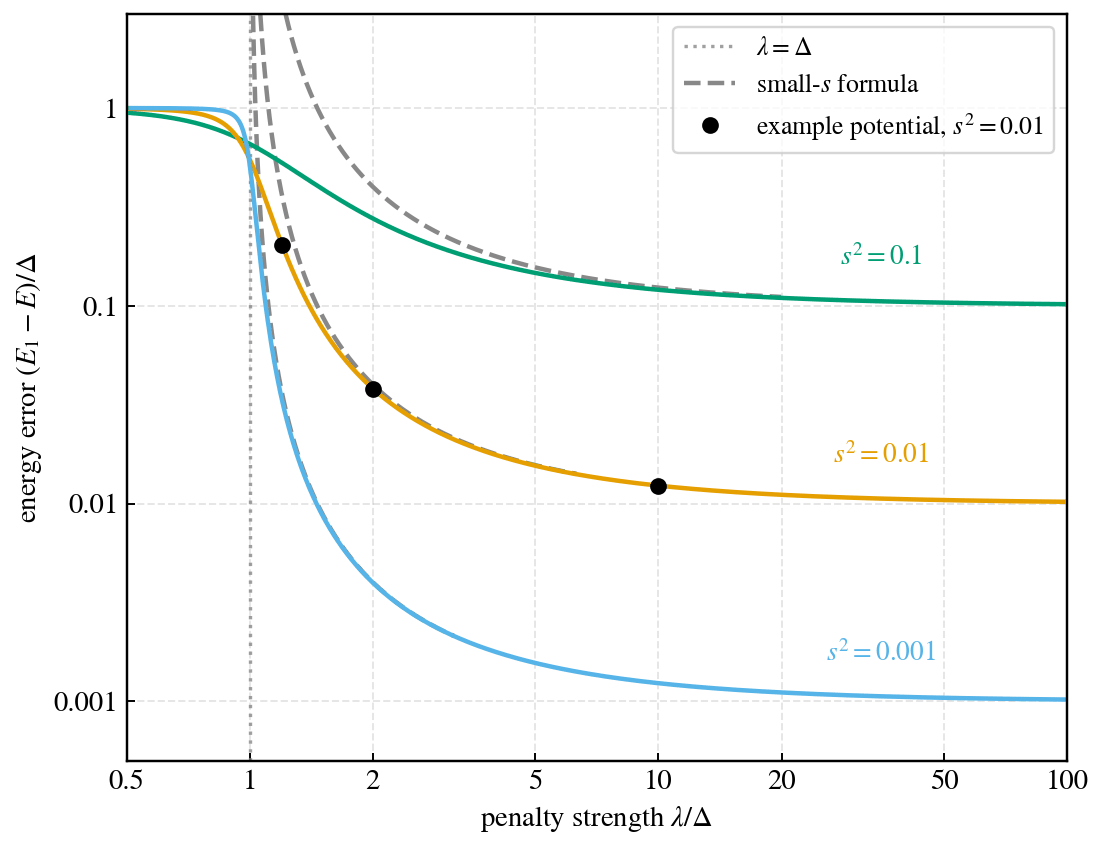

**Figure 1.** Energy error of the first excited state caused by an imperfect ground-state reference in the penalty method. The state minimizes $E+\lambda S^2$, where $E$ is its energy and $S^2$ its squared overlap with the reference. The normalized reference contains a weight $s^2$ of the exact first excited state and $1-s^2$ of the exact ground state; $\Delta=E_1-E_0$ is the gap between these states. Solid curves: exact minimizer for an unrestricted trial function. Dashed curves: Eq. (1). Black points: numerical results for one particle in $V(x)=x^2/2+x^3/5+x^4/10$ (oscillator units). Both axes are logarithmic.

Above the threshold $\lambda=\Delta$, the light blue and orange curves soon run parallel, one decade apart. On logarithmic axes this means that the error factorizes into a reference weight and a common function of the penalty. Expansion in small $s$ gives

$$\frac{E_1-E}{\Delta}\approx s^2\left(\frac{\lambda}{\lambda-\Delta}\right)^2, \qquad (1)$$

valid for $4\lambda\Delta s^2\ll(\lambda-\Delta)^2$. The flat right-hand ends show the first factor alone. A very strong penalty makes the state orthogonal to the reference, not to the true ground state, so a ground-state weight $s^2$ survives and lowers the energy by $\Delta s^2$. A weaker penalty also tolerates some overlap with the reference, which raises the error by the second factor. Closer to threshold the factorization fails, and it fails earlier for a poorer reference: at $\lambda=2\Delta$ the dashed curve still meets the orange one closely but stands well above the teal one. The leftmost black point, at $\lambda=1.2\Delta$, lies in this failing region, where Eq. (1) predicts $0.36$.

Equation (1) turns an error tolerance into a requirement on the reference. Suppose that a calculation at $\lambda=5\Delta$ may err by at most $0.005\Delta$. The height of the orange curve at this penalty, divided by its $s^2$, is the amplification for any sufficiently small contamination. Dividing the tolerance by this ratio gives $s^2\lesssim0.003$, a case not drawn. An arbitrarily large penalty would relax the requirement only to $s^2=0.005$, so beyond a few $\Delta$ further accuracy must come mainly from the reference. The rule applies to contamination by the target state itself. An admixture of a higher state instead shifts the threshold and, provided that a finite threshold remains, leaves the excited state exact above it.